# Hole burning and the Lamb dip: limits and scaling

## Model and dimensionless groups

I take two-level molecules with velocity distribution $\propto e^{-v^2/u^2}$, homogeneous half-width $\gamma$ and no velocity-changing collisions. One mode of wavenumber $k$ is detuned by $D$; frequencies are angular. I use steady-state rate equations with uniform intensity and no spatial inversion grating. Each running wave has intensity $I$; a resonant wave of intensity $I_s$ halves the inversion.

Four groups remain: $\epsilon=\gamma/ku$, $\delta=D/\gamma$, $s=I/I_s$, and $r$, the unsaturated line-centre gain divided by the loss. With $y=kv/\gamma$ and $L_\pm=1/[1+(y\pm\delta)^2]$, the gain is

$$g=\frac{g_0}{\pi}\int_{-\infty}^{\infty}\frac{e^{-\epsilon^2y^2}L_-\,dy}{1+s(L_-+bL_+)},\tag{1}$$

where $b=0$ for a running wave, $b=1$ for a standing wave, and $g_0$ is the unsaturated line-centre gain for $\epsilon\to0$.

## Running wave

The inversion loses the fraction $s/[1+s+(y-\delta)^2]$, a hole of half-width $\gamma\sqrt{1+s}$. At $\delta=0$, with $a=\epsilon\sqrt{1+s}$,

$$\frac{g}{g_0}=\frac{e^{a^2}\operatorname{erfc}a}{\sqrt{1+s}}\simeq\begin{cases}\dfrac{1-2a/\sqrt\pi}{\sqrt{1+s}},&a\ll1,\\[2ex]\dfrac{1-1/(2a^2)}{\sqrt\pi\,\epsilon\,(1+s)},&a\gg1.\end{cases}$$

Square-root saturation crosses over to homogeneous saturation at $a\sim1$, or $s\sim\epsilon^{-2}-1$ for $\epsilon<1$.

## Standing wave

In the Doppler limit, $\epsilon\sqrt{1+2s}\ll1$ and $|D|\lesssim ku$, I evaluate the Gaussian at the holes $y=\pm\delta$. Symmetrizing in $y$ leaves the integrand $(1+\delta^2+y^2)/(y^4+2py^2+q^2)$, with $p=1+s-\delta^2$ and $q=\sqrt{(1+\delta^2)(1+\delta^2+2s)}$. Residues give

$$g=g_0e^{-\epsilon^2\delta^2}F,\qquad F=\frac{1+(1+\delta^2)/q}{\sqrt{2(p+q)}}.$$

Writing $Q=\sqrt{1+2s}$, I expand:

$$F\simeq\begin{cases}\dfrac1Q\left[1+\dfrac{(Q-1)(1+3Q)}{2Q^2(1+Q)^2}\,\delta^2\right],&\delta^2\ll1,\\[2ex]\dfrac1{\sqrt{1+s}}\left[1-\dfrac{s(4+3s)}{8(1+s)\delta^2}\right],&\delta^2\gg1+s.\end{cases}$$

Steady oscillation requires $g=g_0/r$. Hence $s=(r^2-1)/2$ at line centre and $s\simeq r^2e^{-2\epsilon^2\delta^2}-1$ for separated holes. If $\epsilon^2(1+s)\ll1-1/r^2$, the separated holes reach $s\simeq r^2-1$, so merging them halves the intensity: the Lamb dip.

## Near threshold

For $s\ll1$, which is third order in the field, $F\simeq1-\tfrac s2[1+1/(1+\delta^2)]$, so

$$\frac{I}{I_s}=2\,\frac{1-e^{D^2/(ku)^2}/r}{1+\gamma^2/(\gamma^2+D^2)}.$$

Oscillation spans $|D|<ku\sqrt{\ln r}$. The central value $(r^2-1)/2$ exceeds this formula's $1-1/r$ by the factor $r(r+1)/2$.

For $r-1\ll1$, the single parameter $m=(r-1)/\epsilon^2$ fixes the shape:

$$s\simeq2\epsilon^2(m-\delta^2)\frac{1+\delta^2}{2+\delta^2}.$$

Off-centre maxima satisfy $\delta^4+4\delta^2+2=m$, so $\delta^2=\sqrt{m+2}-2$. A dip therefore requires $m>2$:

$$r>1+2(\gamma/ku)^2.$$

Just above this onset the maxima lie at $\delta^2\simeq(m-2)/4$. For $m\gg1$ they lie at $\delta^2\simeq\sqrt m-2$, and the dip approaches $1-1/(2+\delta^2)$, with half-width $\sqrt2\,\gamma$.

Compared with the intensity from the full $F$, the third-order formula reproduces the shape of the dip but lies low, giving $s$ = 0.0476 against 0.0512 at line centre for an assumed $r$ = 1.05. I plot the $D\ge0$ half of the symmetric tuning curve, with $ku/2\pi$ = 33.0 MHz and an assumed $\gamma/2\pi$ = 2 MHz. The two lower curves, also third order, show the maximum moving inward when $r-1$ is halved and the dip vanishing at the onset $r=1+2\epsilon^2$.

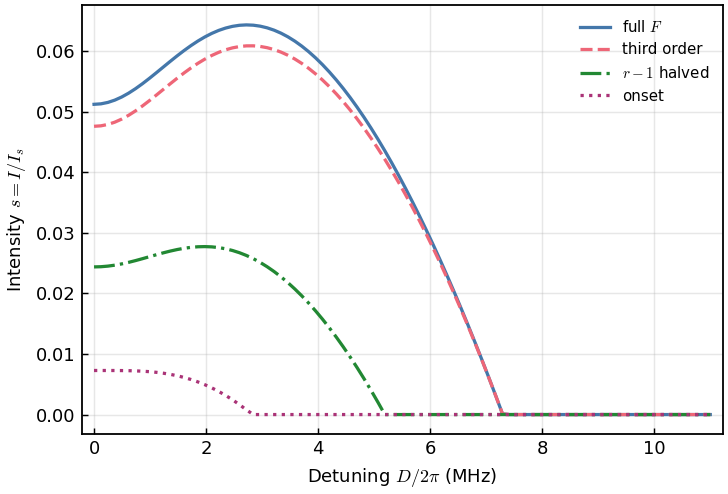

To correct the onset for finite $\epsilon$, I expand (1) as $g/g_0=A-sB$. The central curvature of $s$ vanishes at $1-1/r_c=(A''/A)/(B''/B)$, with primes denoting $\delta$-derivatives and everything taken at $\delta=0$. There $A=e^{\epsilon^2}\operatorname{erfc}\epsilon$, $A''=4\epsilon^3/\sqrt\pi-2\epsilon^2(1+2\epsilon^2)A$ and $B''/B=-1+O(\epsilon^2)$, giving

$$r_c-1\simeq2\epsilon^2\left(1-2\epsilon/\sqrt\pi\right).$$

## Numbers

I model a low-pressure CO₂ laser at 10.6 µm with a Doppler full width at half maximum of 55 MHz, equal to $2\sqrt{\ln2}\,ku/2\pi$. Then $ku/2\pi$ = 33.0 MHz and $u$ = 350 m/s. Assuming $\gamma/2\pi$ = 2 MHz and $r$ = 1.05, the model gives:

| Quantity | Value |
|---|---|
| $\epsilon$ | 0.0605 |
| Running-wave crossover $s$ | 272 |
| $r_c-1$, leading order | 0.00733 |
| $r_c-1$, corrected | 0.00683 |
| $r_c-1$, quadrature of $A$ and $B$ | 0.00685 |
| $m$ | 13.6 |
| Maxima, $D/2\pi$ | ±2.8 MHz |
| Oscillation edges, $D/2\pi$ | ±7.3 MHz |
| Central $s$, third order | 0.0476 |
| Central $s=(r^2-1)/2$ | 0.0512 |